## Appendix A. Mean-field photon number and self-quenching of the one-atom laser

### A.1 Premises and conventions

A two-level system, called the atom, has an upper state $|{\uparrow}\rangle$ and a lower state $|{\downarrow}\rangle$. It is coupled to one cavity mode with annihilation operator $a$, where $[a,a^\dagger]=1$. The atomic operators are $\sigma_+=|{\uparrow}\rangle\langle{\downarrow}|$, $\sigma_-=\sigma_+^\dagger$ and $\sigma_z=|{\uparrow}\rangle\langle{\uparrow}|-|{\downarrow}\rangle\langle{\downarrow}|$. They obey

$$
[\sigma_+,\sigma_-]=\sigma_z,\qquad [\sigma_z,\sigma_\pm]=\pm2\sigma_\pm,\qquad \sigma_\pm\sigma_\mp=\tfrac12(1\pm\sigma_z).
$$

The derivation rests on five premises.

1. Atom and mode have the same angular frequency $\omega_0$. They exchange excitations with a coupling constant $g>0$ in the rotating-wave approximation. The Rabi frequency and all damping and pump rates are small compared with $\omega_0$.
2. The mode loses photons at the rate $\kappa>0$, and the atom decays at the rate $\gamma>0$ into channels other than the mode. The two reservoirs are independent, Markovian and at zero temperature.
3. The pump is a third independent Markovian process. It takes the atom from $|{\downarrow}\rangle$ to $|{\uparrow}\rangle$ at the rate $P$ and supplies no phase reference.
4. The atom has no dephasing beyond that caused by its decay and by the pump.
5. Expectation values of products of field and atomic operators factorise, in the form stated in Section A.3.

In the frame rotating at $\omega_0$, premises 1 to 4 are expressed by the Lindblad equation

$$
\dot\rho=-\frac{i}{\hbar}[H,\rho]+\kappa\,\mathcal D[a]\rho+\gamma\,\mathcal D[\sigma_-]\rho+P\,\mathcal D[\sigma_+]\rho ,
\tag{A1}
$$

with

$$
H=\hbar g\,(a^\dagger\sigma_-+a\,\sigma_+),\qquad
\mathcal D[c]\rho=c\rho c^\dagger-\tfrac12\left(c^\dagger c\rho+\rho c^\dagger c\right).
$$

In this convention $\kappa$ is the decay rate of the energy in the mode, and the field amplitude decays at $\kappa/2$. The mean photon number is $n=\langle a^\dagger a\rangle$, the inversion is $w=\langle\sigma_z\rangle$, and the populations are $p_\uparrow=(1+w)/2$ and $p_\downarrow=(1-w)/2$. Three abbreviations are used throughout:

$$
\Gamma=P+\gamma,\qquad w_0=\frac{P-\gamma}{P+\gamma},\qquad \Gamma_c=\frac{4g^2}{\kappa}.
\tag{A2}
$$

### A.2 Equations of motion and excitation balance

Multiply (A1) by a time-independent operator $O$ and take the trace. Cyclic invariance of the trace moves the commutator and the dissipators onto $O$:

$$
\frac{d\langle O\rangle}{dt}=\Big\langle \frac{i}{\hbar}[H,O]+\kappa\,\mathcal D^\dagger[a]O+\gamma\,\mathcal D^\dagger[\sigma_-]O+P\,\mathcal D^\dagger[\sigma_+]O\Big\rangle ,
$$

$$
\mathcal D^\dagger[c]O=\tfrac12c^\dagger[O,c]+\tfrac12[c^\dagger,O]\,c .
$$

The second line shows that a dissipator gives zero on any operator that commutes with both $c$ and $c^\dagger$. The cavity dissipator therefore acts on field operators, and the two atomic dissipators act on atomic operators.

Define the Hermitian exchange operator $J=i(a\sigma_+-a^\dagger\sigma_-)$. The commutation rules give the Hamiltonian terms

$$
\frac{i}{\hbar}[H,a]=-ig\sigma_-,\qquad \frac{i}{\hbar}[H,\sigma_-]=ig\,a\sigma_z,
$$

$$
\frac{i}{\hbar}[H,\sigma_z]=-2gJ,\qquad \frac{i}{\hbar}[H,a^\dagger a]=gJ .
$$

The same rules, together with $\sigma_z\sigma_-=-\sigma_-$ and $\sigma_-\sigma_z=\sigma_-$, give the dissipative terms

$$
\mathcal D^\dagger[a]\,a=-\tfrac12a,\qquad \mathcal D^\dagger[a]\,a^\dagger a=-a^\dagger a,
$$

$$
\mathcal D^\dagger[\sigma_\mp]\,\sigma_-=-\tfrac12\sigma_-,\qquad \mathcal D^\dagger[\sigma_\mp]\,\sigma_z=\mp1-\sigma_z .
$$

Decay and pump thus push the inversion in opposite directions, but they damp the dipole $\sigma_-$ with the same sign. Collecting the terms,

$$
\begin{aligned}
\frac{d\langle a\rangle}{dt}&=-\frac\kappa2\langle a\rangle-ig\langle\sigma_-\rangle,\\
\frac{d\langle\sigma_-\rangle}{dt}&=-\frac\Gamma2\langle\sigma_-\rangle+ig\langle a\sigma_z\rangle,\\
\dot w&=\Gamma(w_0-w)-2g\langle J\rangle,\\
\dot n&=-\kappa n+g\langle J\rangle .
\end{aligned}
\tag{A3}
$$

For $g=0$ the inversion relaxes to $w_0$, which is therefore the unsaturated inversion. The quantity $g\langle J\rangle$ is the net rate at which the atom emits photons into the mode. It cancels when half the third equation is added to the fourth:

$$
\frac{d}{dt}(n+p_\uparrow)=Pp_\downarrow-\gamma p_\uparrow-\kappa n .
$$

In a stationary state the left side vanishes, and

$$
\kappa n=Pp_\downarrow-\gamma p_\uparrow=\frac\Gamma2\,(w_0-w).
\tag{A4}
$$

Every excitation supplied by the pump leaves through atomic decay or through the cavity. Premise 5 has not been used in (A4). To find $n$ it remains to find the stationary inversion.

### A.3 Mean-field closure

The system (A3) is not closed, since it contains $\langle a\sigma_z\rangle$ and $\langle J\rangle$. Premise 5 closes it by treating the field as a coherent amplitude that is uncorrelated with the atom. Write

$$
\alpha=\langle a\rangle,\qquad u=-i\langle\sigma_-\rangle ,
$$

where the factor $-i$ makes the coefficients of the resulting equations real. The premise is

$$
\langle a\sigma_z\rangle=\alpha w,\qquad \langle a\sigma_+\rangle=\alpha\langle\sigma_+\rangle,\qquad n=|\alpha|^2 .
$$

Since $\langle\sigma_+\rangle=-iu^*$, it gives $\langle J\rangle=\alpha u^*+\alpha^*u$. The first three equations of (A3) become the Maxwell–Bloch equations

$$
\begin{aligned}
\dot\alpha&=-\frac\kappa2\alpha+gu,\\
\dot u&=-\frac\Gamma2u+g\alpha w,\\
\dot w&=\Gamma(w_0-w)-2g(\alpha u^*+\alpha^*u).
\end{aligned}
\tag{A5}
$$

The first of these implies $d|\alpha|^2/dt=-\kappa|\alpha|^2+g(\alpha u^*+\alpha^*u)$, which is the fourth equation of (A3). The closure therefore preserves the balance (A4). The equations are unchanged when $\alpha$ and $u$ are multiplied by a common phase factor, so they do not fix the phase of the field.

### A.4 Inversion clamping and photon number

Look for solutions in which $w$ is constant and both $\alpha$ and $u$ are proportional to $e^{-i\nu t}$. The real constant $\nu$ allows for a shift of the emission frequency from $\omega_0$. The first two equations of (A5) become

$$
\left(\frac\kappa2-i\nu\right)\alpha=gu,\qquad \left(\frac\Gamma2-i\nu\right)u=g\alpha w .
$$

Eliminating $u$ leaves

$$
\left[\left(\frac\kappa2-i\nu\right)\left(\frac\Gamma2-i\nu\right)-g^2w\right]\alpha=0 .
\tag{A6}
$$

One solution is $\alpha=0$. Then $u=0$, and the third equation of (A5) gives $w=w_0$. This dark solution exists for every pump rate.

For a lasing solution, $\alpha\neq0$, the bracket in (A6) must vanish. Its imaginary part is $-\nu(\kappa+\Gamma)/2$, so $\nu=0$ and the emission is at $\omega_0$. Its real part then fixes the inversion at

$$
w=w_c=\frac{\kappa\,(P+\gamma)}{4g^2}=\frac{\Gamma}{\Gamma_c}.
\tag{A7}
$$

The inversion is clamped: its value is set by the condition that a nonzero field neither grows nor decays, and the field amplitude does not enter. The clamped value rises linearly with the pump rate.

Inserting (A7) into the balance (A4) gives $n=\Gamma(w_0-w_c)/2\kappa$. Written out with (A2), the photon number on the lasing branch is

$$
n_L=\frac{1}{2\kappa}\left[(P-\gamma)-\frac{\kappa\,(P+\gamma)^2}{4g^2}\right].
\tag{A8}
$$

Since $n=|\alpha|^2$, the lasing solution exists if and only if $n_L>0$, that is, $w_0>w_c$. In what follows $n_L$ denotes the right side of (A8) for either sign.

The lasing solution describes an admissible atomic state. With $u=\kappa\alpha/2g$ one has $|u|^2=\kappa n_L/\Gamma_c=w_c(w_0-w_c)/2$. The squared length of the Bloch vector is therefore

$$
w_c^2+4|u|^2=w_0^2-(w_0-w_c)^2<1 .
$$

### A.5 Lasing window and maximum

Equation (A8) is a downward parabola in $P$. Its zeros satisfy

$$
\Gamma^2-\Gamma_c\Gamma+2\gamma\Gamma_c=0 ,
$$

where $P-\gamma=\Gamma-2\gamma$ has been used. With the dimensionless ratio

$$
\epsilon=\frac{\gamma}{\Gamma_c}=\frac{\kappa\gamma}{4g^2},
$$

the two roots and the factorised photon number are

$$
P_\pm=\frac{\Gamma_c}{2}\left(1\pm\sqrt{1-8\epsilon}\right)-\gamma,\qquad
n_L=\frac{(P-P_-)(P_+-P)}{8g^2}.
\tag{A9}
$$

The roots are real and distinct when $\epsilon<1/8$, or equivalently

$$
g^2>2\kappa\gamma .
\tag{A10}
$$

If (A10) is violated, no pump rate gives a lasing solution. If it holds, the lasing solution exists in the window $P_-<P<P_+$. The centre of the window, $\Gamma_c/2-\gamma$, then exceeds $3\gamma$, while (A8) is negative for $P\le\gamma$. Both thresholds therefore lie above $\gamma$. The fall of the photon number with increasing pump, and its vanishing at $P_+$, is called self-quenching.

Completing the square in (A8) gives

$$
n_L=n_{\max}-\frac{(P-P_m)^2}{8g^2},\qquad
P_m=\frac{2g^2}{\kappa}-\gamma,\qquad
n_{\max}=\frac{g^2}{2\kappa^2}-\frac\gamma\kappa .
\tag{A11}
$$

At the maximum $\Gamma=\Gamma_c/2$, so that $w_c=1/2$, $p_\uparrow=3/4$ and $p_\downarrow=1/4$, whatever the values of $g$, $\kappa$ and $\gamma$ that satisfy (A10). The fraction of pump events that end as a photon leaving the cavity is $\eta=\kappa n/(Pp_\downarrow)$. At the maximum it equals

$$
\eta_m=\frac{4\kappa n_{\max}}{P_m}=\frac{1-8\epsilon}{1-2\epsilon}.
\tag{A12}
$$

For $\gamma\ll g^2/\kappa$ the ratio $\epsilon$ is small. The expansion $\sqrt{1-8\epsilon}=1-4\epsilon-8\epsilon^2+O(\epsilon^3)$ turns (A9) into

$$
P_-=\gamma\left[1+4\epsilon+O(\epsilon^2)\right],\qquad
P_+=\frac{4g^2}{\kappa}\left[1-3\epsilon+O(\epsilon^2)\right].
$$

Equation (A11) can be written $P_m=(2g^2/\kappa)(1-2\epsilon)$ and $n_{\max}=(g^2/2\kappa^2)(1-8\epsilon)$. To leading order in $\epsilon$, then,

$$
P_-\simeq\gamma,\qquad P_+\simeq\frac{4g^2}{\kappa},\qquad
n_{\max}\simeq\frac{g^2}{2\kappa^2}\quad\text{at}\quad P_m\simeq\frac{2g^2}{\kappa}.
\tag{A13}
$$

In this limit lasing starts when the pump inverts the atom, and it stops when the clamped inversion (A7) reaches full inversion. Since $n_{\max}<g^2/2\kappa^2$, a photon number large compared with one requires $g\gg\kappa$.

### A.6 Origin of self-quenching

Hold the field amplitude fixed and solve the two atomic equations of (A5) for their stationary state. The dipole equation gives $u=2g\alpha w/\Gamma$, so that the emission rate is $g\langle J\rangle=4g^2nw/\Gamma$. The inversion equation becomes $\Gamma(w_0-w)=8g^2nw/\Gamma$, with the solution

$$
w=\frac{w_0}{1+n/n_s},\qquad n_s=\frac{\Gamma^2}{8g^2}.
$$

Here $n_s$ is the saturation photon number. The gain, defined as the emission rate per photon, is

$$
G=\frac{G_0}{1+n/n_s},\qquad G_0=\frac{4g^2(P-\gamma)}{(P+\gamma)^2}.
\tag{A14}
$$

Setting the gain equal to the loss, $G=\kappa$, gives $n=n_s(G_0/\kappa-1)$, which is (A8) again.

The unsaturated gain $G_0$ is the product of the inversion $w_0$ and the factor $4g^2/\Gamma$. The first is bounded by one, while the second decreases with the pump rate, tending to zero as $P\to\infty$. The derivative

$$
\frac{dG_0}{dP}=\frac{4g^2(3\gamma-P)}{(P+\gamma)^3}
$$

shows that $G_0$ peaks at $P=3\gamma$, where it equals $g^2/2\gamma$. Requiring this peak to exceed $\kappa$ reproduces (A10). For $P\gg\gamma$ the gain falls as $4g^2/P$, and it crosses $\kappa$ at the upper threshold.

The role of the dipole damping can be isolated by replacing $\Gamma/2$ in the second equation of (A5) with a separate rate $\gamma_\perp$. The balance (A4) is unaffected, and the steps of Section A.4 give

$$
w_c=\frac{\kappa\gamma_\perp}{2g^2},\qquad
n=\frac{1}{2\kappa}\left[(P-\gamma)-\frac{\kappa\gamma_\perp(P+\gamma)}{2g^2}\right].
\tag{A15}
$$

If $\gamma_\perp$ were independent of $P$, with $w_c<1$, this photon number would rise linearly with slope $(1-w_c)/2\kappa$, and there would be no upper threshold. Self-quenching thus results from the contribution $P/2$ that the pump makes to the damping of the dipole.

### A.7 Stability of the two solutions

**Dark solution.** Linearise (A5) about $\alpha=u=0$, $w=w_0$. A deviation of the inversion decouples and decays at the rate $\Gamma$. Deviations of $\alpha$ and $u$ proportional to $e^{\lambda t}$ require

$$
\lambda^2+\frac{\kappa+\Gamma}{2}\,\lambda+g^2(w_c-w_0)=0 ,
\tag{A16}
$$

where $\kappa\Gamma/4=g^2w_c$ has been used. The sum of the roots is negative, and their product is $g^2(w_c-w_0)$. For $w_0<w_c$ both roots have negative real parts. For $w_0>w_c$ one root is real and positive. The dark solution is therefore stable for $P<P_-$ and for $P>P_+$, and unstable inside the lasing window.

**Lasing solution.** Use the phase freedom to make the stationary amplitude real, $\alpha=\sqrt{n_L}$, so that $u=\kappa\alpha/2g$ is real too. In the linearised equations the real and imaginary parts of the deviations separate. The imaginary parts of $\delta\alpha$ and $\delta u$ obey (A16) with $w_0$ replaced by $w_c$, and their eigenvalues are $0$ and $-(\kappa+\Gamma)/2$. The zero eigenvalue belongs to a shift of the common phase, which leaves $n$ unchanged.

The real parts and the inversion obey

$$
\frac{d}{dt}\begin{pmatrix}\delta\alpha\\ \delta u\\ \delta w\end{pmatrix}=
\begin{pmatrix}-\kappa/2&g&0\\ gw_c&-\Gamma/2&g\alpha\\ -2\kappa\alpha&-4g\alpha&-\Gamma\end{pmatrix}
\begin{pmatrix}\delta\alpha\\ \delta u\\ \delta w\end{pmatrix}.
$$

Expanding the characteristic determinant along its first row, and using $g^2w_c=\kappa\Gamma/4$ once more, gives

$$
\lambda(\lambda+\Gamma)\left(\lambda+\frac{\kappa+\Gamma}{2}\right)+4g^2n_L(\lambda+\kappa)=0 .
$$

This is the cubic $\lambda^3+c_2\lambda^2+c_1\lambda+c_0=0$ with

$$
c_2=\frac{\kappa+3\Gamma}{2},\qquad c_1=\frac{\Gamma(\kappa+\Gamma)}{2}+4g^2n_L,\qquad c_0=4g^2\kappa n_L .
$$

All three coefficients are positive inside the window. By the Routh–Hurwitz criterion, the roots of such a cubic all have negative real parts if and only if $c_2c_1-c_0>0$. Here this condition reads

$$
\frac{\Gamma(\kappa+\Gamma)(\kappa+3\Gamma)}{4}+2g^2n_L\,(3\Gamma-\kappa)>0 .
\tag{A17}
$$

It is satisfied whenever $\kappa\le3\Gamma$. At the maximum, where $\Gamma=2g^2/\kappa$, this sufficient condition is $\kappa^2\le6g^2$. Since $\Gamma>2\gamma$ throughout the window, $\kappa\le6\gamma$ is sufficient for stability over the whole window. In that case the stable stationary state of (A5), apart from its free phase, has

$$
n=\max(n_L,0),\qquad w=\min(w_c,w_0).
\tag{A18}
$$

### A.8 A closure without a field phase

Equation (A1) is invariant under the phase rotations generated by $a^\dagger a+\sigma_+\sigma_-$. If its stationary state is unique, that state shares the invariance and has $\langle a\rangle=0$. The photon number (A8) can also be reached without assuming $\langle a\rangle\neq0$, by working with phase-invariant quantities.

The equation for $\langle J\rangle$ requires the commutator

$$
\frac{i}{\hbar}[H,J]=2g\,[a\sigma_+,a^\dagger\sigma_-]=2g\left(a^\dagger a\,\sigma_z+\sigma_+\sigma_-\right).
$$

Each term of $J$ is the product of a field operator damped at $\kappa/2$ and an atomic operator damped at $\Gamma/2$. Hence

$$
\frac{d\langle J\rangle}{dt}=-\frac{\kappa+\Gamma}{2}\langle J\rangle+2g\left(\langle a^\dagger a\,\sigma_z\rangle+p_\uparrow\right).
$$

In a stationary state $g\langle J\rangle=\kappa n$ by (A3), and therefore

$$
\langle a^\dagger a\,\sigma_z\rangle+p_\uparrow=\frac{\Gamma+\kappa}{\Gamma_c}\,n .
\tag{A19}
$$

Like (A4), this relation follows from (A1) without factorisation. The first term on the left describes stimulated emission minus absorption, and the second describes spontaneous emission into the mode.

In place of premise 5, now assume $\langle a^\dagger a\,\sigma_z\rangle=nw$. Substitute $w=w_0-2\kappa n/\Gamma$ from (A4), which also gives $p_\uparrow=(P-\kappa n)/\Gamma$, and multiply (A19) by $-\Gamma/2\kappa$. The result is

$$
n^2-(n_L-d)\,n-\frac{P}{2\kappa}=0,\qquad d=\frac12\left(1+\frac{\Gamma}{\Gamma_c}\right).
$$

For $P>0$ the product of the roots is negative, so there is one positive root:

$$
\tilde n=\frac12\left[n_L-d+\sqrt{(n_L-d)^2+\frac{2P}{\kappa}}\,\right].
\tag{A20}
$$

Let $N=\Gamma_c/\kappa=4g^2/\kappa^2$ grow at fixed $x=\Gamma/\Gamma_c$ and fixed $\epsilon$. Then $n_L=Nf$ with $f=(x-2\epsilon-x^2)/2$, while $d$ stays constant and $2P/\kappa=2N(x-\epsilon)$ is of first order in $N$. Dividing (A20) by $N$ gives

$$
\lim_{N\to\infty}\frac{\tilde n}{N}=\frac{f+|f|}{2}=\max(f,0).
$$

The two closures thus give the same photon number at leading order in $g^2/\kappa^2$, with the same two thresholds and the same maximum. At finite $N$, (A20) is a smooth function of $P$ and stays positive outside the window.

The agreement of the two closures at leading order is illustrated in the figure, which shows $\max(n_L,0)$ and $\tilde n$ against the pump rate for the assumed parameters of Section A.9: $g/2\pi$ = 10 MHz, $\kappa/2\pi$ = 1 MHz and $\gamma/2\pi$ = 2 MHz, so that $N$ = 400. The curves rise together from the lower threshold $P_-$, reach 48 and 49.3, respectively, at $P_m$, and then fall by self-quenching. They differ most at the upper threshold $P_+$, where the mean-field parabola reaches zero while $\tilde n$ passes smoothly into a slowly decaying tail.

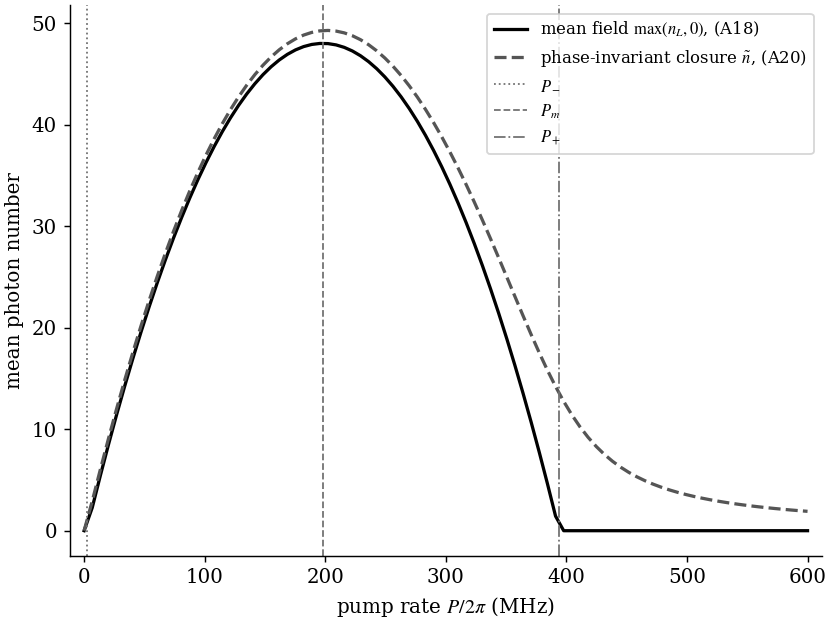

### A.9 Illustration: a charge-qubit maser pumped by a quasiparticle current

**Model.** Consider a superconducting island with charge states $|0\rangle$, $|1\rangle$ and $|2\rangle$, labelled by the number of excess electrons. A Josephson junction of energy $E_J$ connects the island to a reservoir and mixes $|0\rangle$ with $|2\rangle$. A gate places $|0\rangle$ above $|2\rangle$ by the electrostatic energy $\Delta>0$. With $\tau_z=|0\rangle\langle0|-|2\rangle\langle2|$ and $\tau_x=|0\rangle\langle2|+|2\rangle\langle0|$, the qubit Hamiltonian is

$$
H_q=\tfrac12\Delta\,\tau_z-\tfrac12E_J\,\tau_x .
$$

Its level splitting is $\hbar\omega_0=\sqrt{\Delta^2+E_J^2}$. With the mixing angle defined by $\tan\theta=E_J/\Delta$, its eigenstates are

$$
|{\uparrow}\rangle=\cos\tfrac\theta2\,|0\rangle-\sin\tfrac\theta2\,|2\rangle,\qquad
|{\downarrow}\rangle=\sin\tfrac\theta2\,|0\rangle+\cos\tfrac\theta2\,|2\rangle .
$$

A microwave resonator at $\omega_0$ couples to the island charge through $\hbar g_0(a+a^\dagger)\tau_z$. In the eigenbasis $\tau_z=\cos\theta\,\sigma_z+\sin\theta\,(\sigma_++\sigma_-)$. Under premise 1 the terms that oscillate in the rotating frame are dropped, which leaves the Hamiltonian of (A1) with $g=g_0\sin\theta$.

A second, voltage-biased junction removes two electrons from the island by successive quasiparticle tunnelling, $|2\rangle\to|1\rangle\to|0\rangle$. The model takes the first step to occur at a rate $R$ and the second to follow instantly. The pair of events is then a single jump, described by $R\,\mathcal D[L]$ with

$$
L=|0\rangle\langle2|=\cos^2\tfrac\theta2\;\sigma_+-\sin^2\tfrac\theta2\;\sigma_--\sin\tfrac\theta2\cos\tfrac\theta2\;\sigma_z .
$$

The three parts of $L$ rotate at different frequencies. For $R\ll\omega_0$ the secular approximation removes their cross terms, and the dissipator becomes

$$
P\,\mathcal D[\sigma_+]+Pt^4\,\mathcal D[\sigma_-]+Pt^2\,\mathcal D[\sigma_z],\qquad
P=R\cos^4\tfrac\theta2,\quad t=\tan\tfrac\theta2 .
\tag{A21}
$$

We first keep the leading term for small $\theta$. Together with resonator loss and an intrinsic qubit relaxation rate $\gamma$, this gives (A1). Each jump $L$ carries two elementary charges $e$ through the biased junction, so by (A21) the magnitude of the total current is $2eP(p_\downarrow+t^2+t^4p_\uparrow)$. For $t^2\ll p_\downarrow$ it reduces to the part carried by the $\sigma_+$ jumps, the pump current

$$
I=2eP\,p_\downarrow=eP(1-w)=2e\,(\kappa n+\gamma p_\uparrow),
\tag{A22}
$$

where the last form follows from (A4).

**Parameters.** All the following values are assumed parameters of the model: $\omega_0/2\pi$ = 10 GHz, $E_J/h$ = 2 GHz, $g_0/2\pi$ = 50 MHz, $\kappa/2\pi$ = 1 MHz and $\gamma/2\pi$ = 2 MHz. They give $\sin\theta$ = 0.20, $g/2\pi$ = 10 MHz, $\Gamma_c/2\pi$ = 400 MHz and $\epsilon$ = 0.0050. Condition (A10) holds. So does $\kappa\le6\gamma$, and the lasing solution is therefore stable over the whole window.

**Results.** By (A9) the thresholds are $P_-/2\pi$ = 2.04 MHz and $P_+/2\pi$ = 394 MHz. By (A11) the photon number peaks at $P_m/2\pi$ = 198 MHz with $n_{\max}$ = 48. The leading-order forms (A13) place the peak at 200 MHz with a height of 50. At the maximum the power leaving the resonator is $\hbar\omega_0\kappa n_{\max}$ = 2.00 × 10⁻¹⁵ W, and the photon yield per pump event is $\eta_m$ = 0.970.

The table lists the mean-field state (A18), the photon number (A20) and the mean-field pump current (A22) at $P_m$ and at four chosen pump rates.

| $P/2\pi$ (MHz) | $w_0$ | $w_c$ | $n$ | $\tilde n$ | $I$ (pA) |
|---|---|---|---|---|---|
| 1 | −0.333 | 0.00750 | 0 | 0.363 | 1.34 |
| 20 | 0.818 | 0.0550 | 8.39 | 8.98 | 19.0 |
| 198 | 0.980 | 0.500 | 48 | 49.3 | 99.7 |
| 350 | 0.989 | 0.880 | 19.1 | 25.1 | 42.3 |
| 500 | 0.992 | 1.25 | 0 | 3.54 | 4.01 |

In the first row the qubit is not inverted. In the last row it is inverted more strongly than in any other, but the inversion needed for lasing exceeds one, and the maser is quenched. The pump current falls together with the photon number over the last three rows, because the qubit is increasingly held in $|{\uparrow}\rangle$, on which the pump does not act. The ratios that premise 1 requires to be small are $R/\omega_0$ = 0.051 at the largest pump rate and $g_0\sqrt{n_{\max}}/\omega_0$ = 0.035.

The two remaining terms of (A21) can be restored through (A15). The $\sigma_-$ term replaces $\gamma$ by $\gamma'=\gamma+Pt^4$. The $\sigma_z$ term leaves the populations unchanged, and $\mathcal D^\dagger[\sigma_z]\sigma_-=-2\sigma_-$ shows that it raises the dipole damping to $\gamma_\perp=(P+\gamma')/2+2Pt^2$. With $t^2$ = 0.0102, these terms lower the mean-field photon number of the model at the pump rate $P_m$ from 48 to 46.0. In the mean-field state (A18) of the last row, $t^2>p_\downarrow$, so the current $2ePt^2$ = 10.3 pA carried by the $\sigma_z$ jumps exceeds the mean-field pump current.